# Buried oxynitride charge: the flat-band shift that stays and the interface charge that shrinks

A field oxide on silicon is nitrided, which leaves a sheet of fixed charge at the oxide–silicon interface. Reoxidation then grows new oxide beneath the sheet. This guide finds what happens to the sheet's contribution to the flat-band voltage, and to the interface charge that would be inferred from it. Cover the text after each **Predict** and write down an answer before reading on.

## 1. The stack and its conventions

Measure $x$ from the gate plane, $x=0$, towards the silicon. The old oxide fills $0<x<x_0$, the charge sheet lies at $x=x_0$, and the new oxide fills $x_0<x<x_0+d$. The total thickness is $t=x_0+d$.

The premises are:

- The layers are planar and laterally uniform.
- Both oxide layers have the same permittivity $\varepsilon$.
- The sheet has charge $Q$ per area, and reoxidation changes neither $Q$ nor $x_0$.
- Unless stated otherwise, there is no other charge in the oxide or at its interfaces.

Potentials are measured from the neutral bulk of the silicon. The silicon surface has potential $\psi$ and the silicon holds charge $\sigma_S$ per area. Flat band means $\psi=0$ and $\sigma_S=0$. The gate voltage is $V_G$, and the work-function difference between gate and silicon, expressed as a voltage, is $\phi_{ms}$. With

$$V=V_G-\phi_{ms},$$

the voltage across the oxide is $V-\psi$. The value of $V$ at flat band is therefore the contribution of the oxide charge to the flat-band voltage. Call it $\Delta V_{FB}$.

The numerical model has 50 nm of new oxide. Its other parameters are assumed: an old oxide of 400 nm, a relative permittivity of 3.9, and a positive sheet with 2 × 10¹¹ elementary charges per cm².

## 2. The smallest model: three nodes, one unknown potential

**Predict.** How many points of the stack need a potential of their own?

Charge sits at three places: on the gate, in the sheet and in the silicon. Between them the oxide is free of charge, so Poisson's equation makes the potential linear there. Three nodes thus describe the oxide without approximation:

| Node | Potential | Charge per area |
|---|---|---|
| gate | $V$ | $\sigma_G$ |
| sheet | $u$ | $Q$ |
| silicon surface | $\psi$ | $\sigma_S$ |

For $d>0$ the sheet is separate from both electrodes, so two nodes would not suffice. The middle node is the one interior degree of freedom.

The two oxide layers act as capacitors, with capacitances per area

$$C_1=\frac{\varepsilon}{x_0},\qquad C_2=\frac{\varepsilon}{d}.$$

Gauss's law at the three nodes gives

$$\begin{aligned}
\sigma_G&=C_1(V-u),\\
Q&=C_1(u-V)+C_2(u-\psi),\\
\sigma_S&=C_2(\psi-u).
\end{aligned}$$

The right-hand sides add up to zero, so $\sigma_G+Q+\sigma_S=0$: the stack as a whole is neutral.

## 3. Solve at flat band

**Predict.** At flat band, what is the electric field in the new oxide? Which electrode carries the image of the sheet charge?

Set $\psi=0$ and $\sigma_S=0$. The third equation becomes $0=-C_2u$, so $u=0$. The sheet and the silicon surface have the same potential, and the field in the new oxide vanishes.

The second equation then reads $Q=-C_1V$, which gives

$$\boxed{\Delta V_{FB}=-\frac{Q}{C_1}=-\frac{Qx_0}{\varepsilon}}$$

The first equation gives $\sigma_G=-Q$. The whole image charge is on the gate, and the field lines between image and sheet cross the old oxide alone.

This explains why $d$ is absent from the result. A layer without field adds no voltage, whatever its thickness. For positive $Q$ the gate must hold negative charge, so the shift is negative.

In the model, $\Delta V_{FB}$ is −3.71 V. The same value holds before reoxidation, when $d=0$ and the sheet lies at the interface.

**Predict.** Suppose someone places the sheet at the new interface by mistake. Does the calculated shift become too large or too small in magnitude?

The mistake replaces $x_0$ by $x_0+d$ and gives $-Q(x_0+d)/\varepsilon$, which is −4.18 V in the model. Its magnitude is too large by $|Q|d/\varepsilon$, or 0.464 V. This is the voltage that the field of the sheet would produce across the new oxide if that layer had to carry it.

## 4. Translate the shift into an interface charge

Define the equivalent interface charge $Q_{eq}$ as the sheet charge that, placed at the present oxide–silicon interface, gives the same flat-band shift in a stack of the same thickness.

**Predict.** The shift has not changed during reoxidation. Has $Q_{eq}$ changed?

A charge at the present interface acts through the full thickness $t$. Its shift is $-Q_{eq}t/\varepsilon$. Equating this to the shift of the buried sheet,

$$-\frac{Q_{eq}(x_0+d)}{\varepsilon}=-\frac{Qx_0}{\varepsilon},$$

gives

$$\boxed{Q_{eq}=Q\,\frac{x_0}{x_0+d}}$$

The equivalent charge falls because the same voltage is now divided by a longer lever arm. In the model it corresponds to 1.78 × 10¹¹ elementary charges per cm², compared with 2 × 10¹¹ per cm² in the sheet.

The apparent loss is the fraction $d/(x_0+d)$, which is 11.1 percent here. No charge has left the model: $Q$ was held fixed throughout. A drop of $Q_{eq}$ by this fraction is therefore no evidence that reoxidation removed charge.

Three thicknesses of new oxide show the two results side by side:

| $d$ (nm) | $t$ (nm) | $\Delta V_{FB}$ (V) | $Q_{eq}/q$ (cm⁻²) |
|---|---|---|---|
| 0 | 400 | −3.71 | 2 × 10¹¹ |
| 50 | 450 | −3.71 | 1.78 × 10¹¹ |
| 400 | 800 | −3.71 | 1.00 × 10¹¹ |

Here $q$ is the elementary charge. In the last row the new oxide is as thick as the old one, and $Q_{eq}$ is half of $Q$. As $d$ grows without limit at fixed $x_0$, $Q_{eq}$ tends to zero while the shift keeps its value.

The flat-band shift stays level while the equivalent interface charge falls steadily as the new oxide thickens. Both are plotted relative to their values before reoxidation, with $Q$, $\varepsilon$ and the old oxide thickness of 400 nm held fixed. The vertical line marks $d=x_0$, where the equivalent charge has dropped to half.

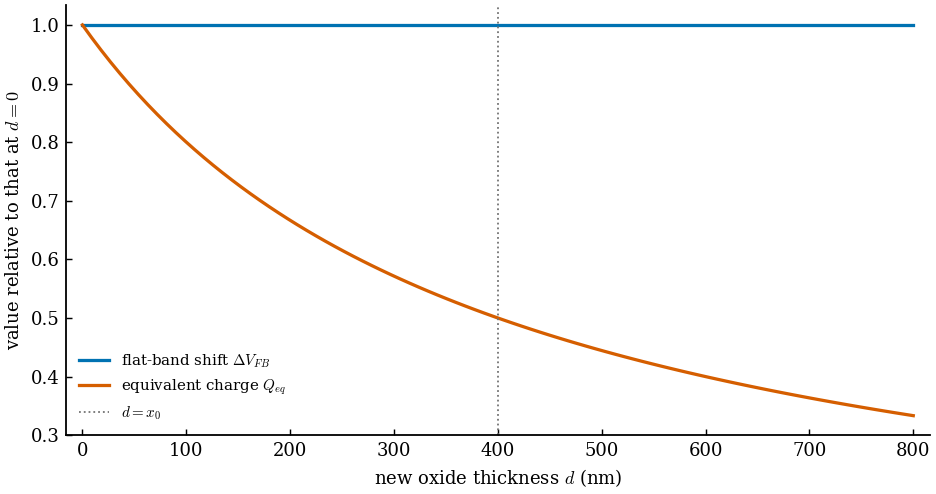

## 5. Does the replacement work away from flat band?

The definition of $Q_{eq}$ used flat band. The three-node model can be solved at any bias, so the replacement can be tested there too.

**Predict.** If the buried sheet is replaced by $Q_{eq}$ at the interface, does the silicon respond differently in depletion or inversion?

Solve the middle equation for its one unknown:

$$u=\frac{Q+C_1V+C_2\psi}{C_1+C_2}.$$

Insert this into the third equation. With the series capacitance

$$C_s=\frac{C_1C_2}{C_1+C_2}=\frac{\varepsilon}{x_0+d},$$

the silicon charge is

$$\sigma_S=C_s(\psi-V)-Q\frac{C_2}{C_1+C_2}.$$

The fraction in the last term is

$$\frac{C_2}{C_1+C_2}=\frac{\varepsilon/d}{\varepsilon/x_0+\varepsilon/d}=\frac{x_0}{x_0+d}.$$

Therefore

$$\sigma_S+Q_{eq}=C_s(\psi-V).$$

This is Gauss's law for a single oxide of thickness $t$ with charge $Q_{eq}$ at its silicon interface. The silicon sees the same relation between $V$, $\psi$ and $\sigma_S$ in both stacks, at every bias.

Solving for $V$ shows the shift directly:

$$V=\psi-\frac{\sigma_S}{C_s}-\frac{Qx_0}{\varepsilon}.$$

For a given static relation $\sigma_S(\psi)$ of the silicon, the sheet moves the whole curve of $V$ against $\psi$ by the same voltage.

**Predict.** The sheet holds $Q$, but the silicon sees $Q_{eq}$. Where is the difference?

The first equation gives

$$\sigma_G=C_s(V-\psi)-Q\frac{d}{x_0+d}.$$

The remaining part, $Qd/(x_0+d)$, is felt by the gate. The two parts add up to $Q$. Their meaning is plain if a metal plate replaces the silicon and both plates are held at the same potential, $V=\psi$. The lower plate then carries the image charge $-Qx_0/(x_0+d)$ and the gate carries $-Qd/(x_0+d)$. The nearer plate receives the larger share.

In the model, the gate's share corresponds to 2.22 × 10¹⁰ elementary charges per cm².

This also settles what a capacitance–voltage curve can tell. At equal $V$ and $\psi$, the gate charge of the real stack differs from that of the replacement stack by the constant $-Qd/(x_0+d)$. A constant drops out of $d\sigma_G/dV$. With static oxide charge, one such curve at one thickness cannot distinguish the buried sheet from $Q_{eq}$ at the interface.

## 6. Compare with the general statement

Now let the oxide contain any fixed charge density $\rho(x)$ between gate and silicon.

**Predict.** Which property of $\rho(x)$ fixes the flat-band shift: its total, its centre, or both?

Let $\varphi(x)$ be the potential in the oxide, with the work-function difference removed as before. Poisson's equation and the flat-band conditions are

$$\varphi''=-\frac{\rho}{\varepsilon},\qquad \varphi(0)=\Delta V_{FB},\qquad \varphi(t)=0,\qquad \varphi'(t)=0.$$

Multiply Poisson's equation by $x$ and integrate the left-hand side by parts:

$$\int_0^t x\varphi''\,dx=t\varphi'(t)-\varphi(t)+\varphi(0)=\Delta V_{FB}.$$

The right-hand side gives the general statement

$$\Delta V_{FB}=-\frac{1}{\varepsilon}\int_0^t x\,\rho(x)\,dx.$$

The shift is fixed by the first moment of the charge about the gate plane. If the total charge $Q$ is not zero, define the centroid $\bar x=\int_0^t x\rho\,dx/Q$. Then

$$\Delta V_{FB}=-\frac{Q\bar x}{\varepsilon},\qquad Q_{eq}=Q\,\frac{\bar x}{t}.$$

For the sheet, $\bar x=x_0$ and $t=x_0+d$. Both boxed results of the three-node model follow, with no difference left over. The general statement also shows why growth from below leaves the shift unchanged: it extends the integral over a region where $\rho=0$, and it leaves the distance of each charge from the gate as it was.

## 7. Work on your own

### Problem 1: a layer in place of a sheet

The charge $Q$ now fills the lowest part of the old oxide uniformly, from $x_0-w$ to $x_0$, with an assumed width $w$ of 10 nm. Find the shift and the equivalent charge after reoxidation.

**Predict.** Does the width raise or lower the magnitude of the shift?

**Answer.** The centroid is $\bar x=x_0-w/2$, nearer to the gate than the sheet was. Hence

$$\Delta V_{FB}=-\frac{Q(x_0-w/2)}{\varepsilon},\qquad Q_{eq}=Q\frac{x_0-w/2}{x_0+d}.$$

The magnitude falls. The model gives −3.67 V and 1.76 × 10¹¹ elementary charges per cm².

### Problem 2: two permittivities

Return to the sheet. Let nitridation give the old oxide a permittivity $\varepsilon_1$, while the new oxide has $\varepsilon_2$. Take assumed relative values of 4.5 and 3.9.

**Predict.** Which of the two permittivities enters the flat-band shift?

**Answer.** The node equations hold with $C_1=\varepsilon_1/x_0$ and $C_2=\varepsilon_2/d$. At flat band the new oxide is still free of field, so $\varepsilon_1$ enters and $\varepsilon_2$ does not:

$$\Delta V_{FB}=-\frac{Qx_0}{\varepsilon_1},\qquad
Q_{eq}=Q\frac{C_2}{C_1+C_2}=Q\,\frac{x_0/\varepsilon_1}{x_0/\varepsilon_1+d/\varepsilon_2}.$$

The model gives −3.22 V and 1.75 × 10¹¹ elementary charges per cm². For $\varepsilon_1=\varepsilon_2$ the uniform result returns.

### Problem 3: separate buried charge from new interface charge

Let the new interface carry a fixed charge $Q_i$ per area, the same for two samples with equal $x_0$ and $Q$. Their new oxides are $d_1$ = 50 nm and $d_2$ = 100 nm thick. Made-up readings of the flat-band voltage, with $\phi_{ms}$ already subtracted, are $V_1$ = −4.75 V and $V_2$ = −4.87 V. Use the uniform permittivity of the first model.

**Predict.** Which charge causes the difference between the readings?

**Answer.** The shifts of both charges add:

$$V_j=-\frac{Qx_0+Q_i(x_0+d_j)}{\varepsilon},\qquad j=1,2.$$

The buried term is the same in both samples, so subtraction removes it:

$$Q_i=-\varepsilon\,\frac{V_2-V_1}{d_2-d_1}.$$

The first reading then gives

$$Q=-\frac{\varepsilon V_1+Q_i(x_0+d_1)}{x_0}.$$

The results are 5.17 × 10¹⁰ elementary charges per cm² at the new interface and 1.98 × 10¹¹ per cm² in the buried sheet.

From the first sample alone, the equivalent interface charge would be $-\varepsilon V_1/(x_0+d_1)$, or 2.28 × 10¹¹ elementary charges per cm². It equals $Q_i+Qx_0/(x_0+d_1)$, a sum that one reading cannot split. The second thickness supplies the missing equation because the interface charge changes its distance from the gate and the buried charge does not.